A surface wave runs along [100] on the bare (001) face of a cubic crystal, and each surface particle traces an ellipse. Linear elasticity gives the wave speed $v$ and the ellipse's vertical-to-horizontal amplitude ratio $r$. Here $\rho$ is the density and the $C_{ij}$ are elastic constants; every crystal except silicon is hypothetical.

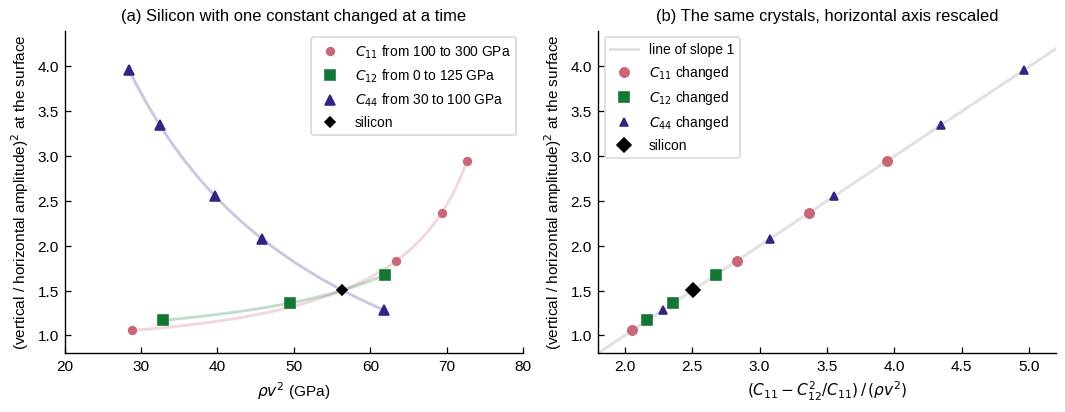

1. **Speed alone does not fix the ellipse.** Near 62 GPa in (a), a green square stands almost directly above a blue triangle. The two crystals share nearly the same $\rho v^2$, but different elastic constants give them different ellipses.

2. **Along the blue curve, a product is conserved.** From silicon to the top triangle, $\rho v^2$ halves, from about 56 to 28 GPa, while $1+r^2$ doubles, from about 2.5 to 5. Only $C_{44}$ changes here, so the conserved quantity, about 140 GPa, must be set by the other two constants.

3. **In (b), all three families share one line.** Continued down to zero height, it would meet the horizontal axis at 1. Hence

$$\rho v^2(1+r^2)=M,\qquad M=C_{11}-\frac{C_{12}^2}{C_{11}}.$$

   The reason is that a thin layer of the same crystal, added on top, merely thickens a half space and cannot change $v$. Its added inertia, from horizontal and vertical motion, must therefore balance its added stretching stiffness. $M$ is the stretching modulus of a layer free to change thickness. The shear constant $C_{44}$ acts only through $v$ and $r$.

4. **The line also serves a crystal that isn't plotted.** Take an isotropic solid with $C_{12}=C_{44}$ and $C_{11}=3C_{44}$. Its Rayleigh wave has $\rho v^2=0.845\,C_{44}$, and $M=(3-\tfrac13)C_{44}=2.667\,C_{44}$. The horizontal coordinate in (b) is therefore $2.667/0.845\approx3.16$. Go up to the line there and take the square root of the height: that is the ellipse's axis ratio, found from a speed and two elastic constants without solving for the motion at depth.